\section{Surface exhaustion time in a static developer puddle}

A resist that dissolves at a constant rate $R$ takes hydroxide from the developer at a constant rate per area. In an unstirred puddle diffusion alone replaces it, and the concentration at the resist surface falls as the square root of time. With bulk concentration $c_0$, diffusion coefficient $D$ and consumption flux $J$,
\begin{equation}
c(0,t)=c_0-2J\sqrt{\frac{t}{\pi D}},\qquad
t^*=\frac{\pi D c_0^2}{4J^2}.
\label{eq:result}
\end{equation}
Here $t^*$ is the time at which the surface concentration reaches zero. This page derives \eqref{eq:result} twice, first from the shape of the concentration profile and then from its cosine components. It then lists the premises of each route and applies the result to a thick diazonaphthoquinone (DNQ) resist in dilute KOH.

\section{Setup and conventions}

The resist surface is the plane $x=0$, and $x$ increases into the liquid. The puddle fills $x>0$ without limit. At $t=0$ it has the uniform hydroxide concentration $c_0$, and dissolution begins.

Let $s$ be the amount of hydroxide consumed per volume of resist dissolved. In a short time $\delta t$ an area $A$ loses the resist volume $AR\,\delta t$, which consumes the amount $sAR\,\delta t$. The consumption per area and time is therefore
\begin{equation}
J=sR .
\label{eq:flux}
\end{equation}
We count $J$ as positive when hydroxide moves towards the resist, that is, in the direction of $-x$. Fick's first law gives the flux in the direction of $+x$ as $-D\,\partial c/\partial x$. At the surface this equals $-J$, so $D\,\partial c/\partial x=J$ there, and the concentration rises with distance from the resist.

It is convenient to work with the deficit $u=c_0-c$. It obeys
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad
u(x,0)=0,\qquad
-D\left.\frac{\partial u}{\partial x}\right|_{x=0}=J,
\label{eq:problem}
\end{equation}
and $u\to0$ as $x\to\infty$. The task is to find $u(0,t)$. Exhaustion is the moment when $u(0,t)=c_0$.

\section{Route 1: the profile keeps its shape}

\subsection{Reduction to one variable}

The data in \eqref{eq:problem} contain no fixed length. The combination $\sqrt{Dt}$ is a length, and $J\sqrt{t/D}$ is a concentration. This suggests the trial form
\begin{equation}
u(x,t)=2J\sqrt{\frac{t}{D}}\,f(\eta),\qquad
\eta=\frac{x}{2\sqrt{Dt}} .
\label{eq:trial}
\end{equation}
The derivatives of $\eta$ are $\partial\eta/\partial x=1/(2\sqrt{Dt})$ and $\partial\eta/\partial t=-\eta/(2t)$. Hence
\begin{equation}
\frac{\partial u}{\partial x}=\frac{J}{D}f'(\eta),\qquad
D\frac{\partial^2u}{\partial x^2}=\frac{J}{2\sqrt{Dt}}f''(\eta),
\label{eq:space}
\end{equation}
\begin{equation}
\frac{\partial u}{\partial t}=\frac{J}{\sqrt{Dt}}\left[f(\eta)-\eta f'(\eta)\right].
\label{eq:time}
\end{equation}
Equating the two sides of the diffusion equation removes $J$, $D$ and $t$:
\begin{equation}
f''+2\eta f'-2f=0 .
\label{eq:ode}
\end{equation}
The first part of \eqref{eq:space} turns the flux condition into $f'(0)=-1$. The initial condition and the condition far from the resist both become $f\to0$ as $\eta\to\infty$, because $\eta$ grows without bound when $t\to0$ at fixed $x>0$ and when $x\to\infty$ at fixed $t$.

\subsection{Solution}

Differentiate \eqref{eq:ode} once. The terms $2f'$ and $-2f'$ cancel, which leaves
\begin{equation}
f'''+2\eta f''=0,\qquad\text{so}\qquad f''(\eta)=A\,e^{-\eta^2}
\label{eq:fpp}
\end{equation}
with a constant $A$. Since $f''$ is integrable, $f'$ has a limit as $\eta\to\infty$. A nonzero limit would make $f$ grow without bound, so the limit is zero. Integration from $\eta$ to infinity then gives
\begin{equation}
f'(\eta)=-A\int_\eta^\infty e^{-z^2}\,dz
=-\frac{\sqrt\pi}{2}A\,\mathrm{erfc}(\eta).
\label{eq:fp}
\end{equation}
With $\mathrm{erfc}(0)=1$, the condition $f'(0)=-1$ fixes $A=2/\sqrt\pi$.

The surface value follows without a further integration. At $\eta=0$ equation \eqref{eq:ode} reads $f''(0)=2f(0)$, so
\begin{equation}
f(0)=\frac{A}{2}=\frac{1}{\sqrt\pi}.
\label{eq:f0}
\end{equation}
For other values of $\eta$, equation \eqref{eq:ode} gives $f=\tfrac12f''+\eta f'$, and therefore
\begin{equation}
f(\eta)=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\,\mathrm{erfc}(\eta).
\label{eq:f}
\end{equation}
This function tends to zero as $\eta\to\infty$, as required.

\subsection{Uniqueness and the surface value}

The trial form has produced a solution of \eqref{eq:problem} that is bounded over any finite time. Suppose there were a second one. The difference $w$ of the two would start from zero and have zero slope at $x=0$. Its even extension, $w(-x,t)=w(x,t)$, would then be a bounded solution of the diffusion equation on the whole line with zero initial values. By the uniqueness theorem for bounded solutions, $w=0$.

Setting $\eta=0$ in \eqref{eq:trial} gives
\begin{equation}
u(0,t)=2J\sqrt{\frac{t}{D}}\,\frac{1}{\sqrt\pi}
=2J\sqrt{\frac{t}{\pi D}} .
\label{eq:u0}
\end{equation}
The condition $u(0,t^*)=c_0$ becomes $4J^2t^*/(\pi D)=c_0^2$ after squaring, and this is the exhaustion time in \eqref{eq:result}.

\section{Route 2: cosine components of the deficit}

\subsection{An ordinary equation for each component}

This route starts again from \eqref{eq:problem} and makes no use of a trial profile. It also lets the consumption flux vary in time, written $J(t)$, with $J(t)$ bounded and not negative. Define the cosine transform
\begin{equation}
\hat u(k,t)=\int_0^\infty u(x,t)\cos(kx)\,dx .
\label{eq:cos}
\end{equation}
Multiply the diffusion equation by $\cos(kx)$ and integrate over the liquid. Two integrations by parts give
\begin{equation}
D\int_0^\infty\frac{\partial^2u}{\partial x^2}\cos(kx)\,dx
=-D\left.\frac{\partial u}{\partial x}\right|_{x=0}-Dk^2\hat u .
\label{eq:parts}
\end{equation}
The boundary terms at infinity vanish because $u$ and its slope vanish there. The second integration leaves no term at $x=0$ because $\sin(0)=0$. The flux condition replaces the remaining surface term by $J(t)$, so
\begin{equation}
\frac{d\hat u}{dt}=J(t)-Dk^2\hat u,\qquad \hat u(k,0)=0 .
\label{eq:mode}
\end{equation}
Each component is fed at the same rate $J(t)$ and decays at its own rate $Dk^2$. The integrating factor $e^{Dk^2t}$ yields
\begin{equation}
\hat u(k,t)=\int_0^tJ(t')\,e^{-Dk^2(t-t')}\,dt' .
\label{eq:modesol}
\end{equation}
At $k=0$ this says that the total deficit per area equals the total amount consumed per area. For a constant flux that amount is $Jt$.

\subsection{Adding the components at the surface}

The inverse transform is $u(x,t)=(2/\pi)\int_0^\infty\hat u(k,t)\cos(kx)\,dk$. At $x=0$ every cosine equals one. The integrand in \eqref{eq:modesol} is not negative, so Tonelli's theorem allows the integral over $k$ to be done first:
\begin{equation}
\int_0^\infty e^{-Dk^2(t-t')}\,dk
=\frac12\sqrt{\frac{\pi}{D(t-t')}} .
\label{eq:gauss}
\end{equation}
The surface deficit is therefore
\begin{equation}
u(0,t)=\frac{1}{\sqrt{\pi D}}\int_0^t\frac{J(t')}{\sqrt{t-t'}}\,dt' .
\label{eq:memory}
\end{equation}
Hydroxide consumed at time $t'$ still lowers the surface concentration at the later time $t$, with a weight that fades as $1/\sqrt{t-t'}$.

For constant $J$ substitute $y=t-t'$. The integral becomes $\int_0^ty^{-1/2}\,dy=2\sqrt t$, and
\begin{equation}
u(0,t)=\frac{2J\sqrt t}{\sqrt{\pi D}} .
\label{eq:u0again}
\end{equation}
Setting this equal to $c_0$ and solving for $t$ gives $t^*=\pi Dc_0^2/(4J^2)$ once more.

\section{What each route assumes}

\subsection{Premises shared by both}

Both routes start from \eqref{eq:problem} and share its premises:
\begin{itemize}
\item The surface is flat and dissolves evenly, so $c$ depends on $x$ and $t$ alone.
\item The liquid is at rest, and hydroxide moves by diffusion with one constant coefficient $D$.
\item Hydroxide is consumed at the resist surface and nowhere else.
\item The puddle starts uniform and extends without limit.
\item The surface stays at $x=0$ although the resist recedes.
\end{itemize}

The last premise can be compared with the result. By the time $t^*$ the surface has receded by $Rt^*$, while the deficit has spread over a length of order $\sqrt{Dt^*}$. With $J=sR$ the ratio of the two is
\begin{equation}
\frac{Rt^*}{\sqrt{Dt^*}}=R\sqrt{\frac{t^*}{D}}
=\frac{\sqrt\pi}{2}\,\frac{c_0}{s} .
\label{eq:recession}
\end{equation}
Both $R$ and $D$ cancel. The recession is small beside the diffusion length when the developer holds much less hydroxide per volume than the resist consumes per volume.

\subsection{Premises of Route 1}

Route 1 needs a flux that is constant from $t=0$ onwards. If $J$ varied, the flux condition would set $f'(0)$ to a value that changes with time, and a function of $\eta$ alone could not meet it. The route also needs the absence of any fixed length, since a finite puddle depth would enter as a second variable beside $\eta$. Its uniqueness step is restricted to solutions that are bounded over finite times. In return it delivers the whole profile \eqref{eq:f}.

\subsection{Premises of Route 2}

Route 2 needs a deficit that is continuous and integrable over the liquid, that vanishes at infinity together with its slope, and whose time derivative may be taken under the integral in \eqref{eq:cos}. It needs a constant $D$ so that components with different $k$ do not mix. A constant flux enters at the last integral and not before.

Equation \eqref{eq:memory} therefore also covers a dissolution rate that changes as the surface is depleted. Let the flux start at $J$ and never exceed it, so that $0\le J(t')\le J$. Then
\begin{equation}
u(0,t)\le2J\sqrt{\frac{t}{\pi D}}<c_0\qquad\text{for } t<t^* .
\label{eq:bound}
\end{equation}
A resist that slows down cannot exhaust its surface before $t^*$. The constant-flux time is a lower bound for this class of rate laws.

A flux that rises linearly, $J(t')=Jt'/\tau$ up to the time $\tau$, shows the effect of a slow start. The integral in \eqref{eq:memory} is then $(J/\tau)\int_0^t t'(t-t')^{-1/2}\,dt'=4Jt^{3/2}/(3\tau)$. At $t=\tau$ the surface deficit is $2/3$ of the value that a constant flux $J$ would have produced.

\section{Worked example: thick DNQ resist in dilute KOH}

\subsection{Exhaustion time}

A model DNQ film of thickness $h=$ 12 $\mu$m dissolves at $R=$ 50 nm/s under a puddle of depth $H=$ 3 mm. The developer contains $c_0=$ 100 mol/m$^3$ of KOH. Two parameters are assumed: a hydroxide consumption of $s=$ 8000 mol/m$^3$ of resist and an effective hydroxide diffusion coefficient of $D=$ 0.002 mm$^2$/s. The numbers below belong to this model.

Equation \eqref{eq:flux} gives $J=$ 4.00 × 10⁻⁴ mol/(m$^2$ s), and \eqref{eq:result} gives $t^*=$ 98.2 s. The film needs $h/R=$ 240 s to clear, so at constant rate the surface runs out of hydroxide before the film is gone. The depth dissolved by then is
\begin{equation}
Rt^*=\frac{\pi Dc_0^2}{4s^2R},
\label{eq:depth}
\end{equation}
which is 4.91 $\mu$m. At fixed $c_0$, $s$ and $D$, a resist that dissolves twice as fast gets half as deep before exhaustion.

Dividing the surface concentration by $c_0$ gives the compact form
\begin{equation}
\frac{c(0,t)}{c_0}=1-\sqrt{\frac{t}{t^*}} .
\label{eq:compact}
\end{equation}
Half of the surface concentration is lost in the first quarter of $t^*$:

\begin{center}
\begin{tabular}{lll}
$t/t^*$ & $t$ (s) & $c(0,t)/c_0$\\
\hline
$1/16$ & 6.14 & $3/4$\\
$1/4$ & 24.5 & $1/2$\\
$9/16$ & 55.2 & $1/4$\\
$1$ & 98.2 & $0$
\end{tabular}
\end{center}

Beyond $t^*$ the formula would make the concentration negative. The constant flux $J$ therefore cannot continue past $t^*$, and the dissolution rate has to fall.

\subsection{Checking the premises}

The ratio \eqref{eq:recession} is 0.0111, so the surface recedes by a small part of the diffusion length. For the puddle depth, insert $x=H$ and $t=t^*$ in the profile. Since $c_0=2J\sqrt{t^*/(\pi D)}$, the relative deficit there is
\begin{equation}
\frac{u(H,t^*)}{c_0}=\sqrt\pi\,f\!\left(\frac{H}{2\sqrt{Dt^*}}\right),
\label{eq:top}
\end{equation}
which is 4.1 × 10⁻⁷. The depletion in the unlimited liquid has thus barely reached the height of the real puddle's upper surface.

The hydroxide consumed per area up to $t^*$ is $Jt^*$, and the puddle initially held $c_0H$. The fraction used is 13.1 \%. The surface is exhausted while most of the hydroxide is still in the liquid above it.

The relative concentration $c(x,t)/c_0$ is plotted against the distance from the resist over the puddle depth of 3 mm, at the four times of the table, with $R=$ 50 nm/s, $c_0=$ 100 mol/m$^3$, $s=$ 8000 mol/m$^3$ and $D=$ 0.002 mm$^2$/s held fixed. The surface value falls in equal steps to zero at $t^*$, while the depleted layer widens. Even then the upper half of the puddle stays close to $c_0$.

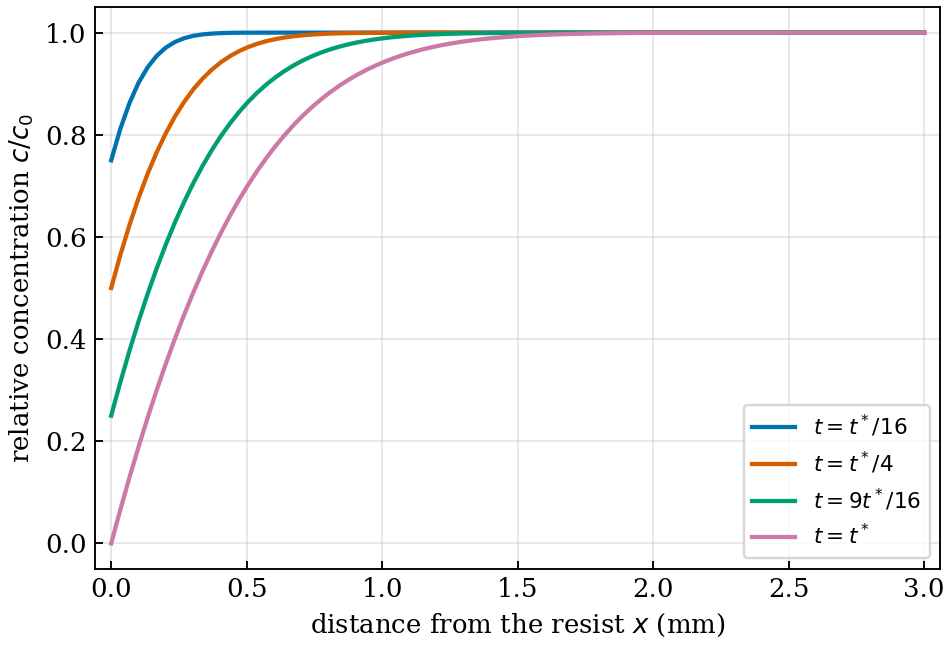

\subsection{Replacing the puddle}

Suppose the puddle is replaced $m-1$ times at equal intervals, each replacement is instantaneous, and each restores the uniform concentration $c_0$. With constant $R$ each of the $m$ puddles acts for the time $h/(mR)$. To keep the surface concentration at or above $\varphi c_0$, equation \eqref{eq:compact} requires $h/(mR)\le(1-\varphi)^2t^*$, or
\begin{equation}
m\ge\frac{h}{(1-\varphi)^2Rt^*} .
\label{eq:puddles}
\end{equation}
For $\varphi=0$ the smallest whole number is $m=$ 3. Each puddle then acts for 80 s, and the surface concentration ends at 9.73 \% of $c_0$. For $\varphi=1/2$ the number rises to $m=$ 10, because the permitted time per puddle is a quarter as long.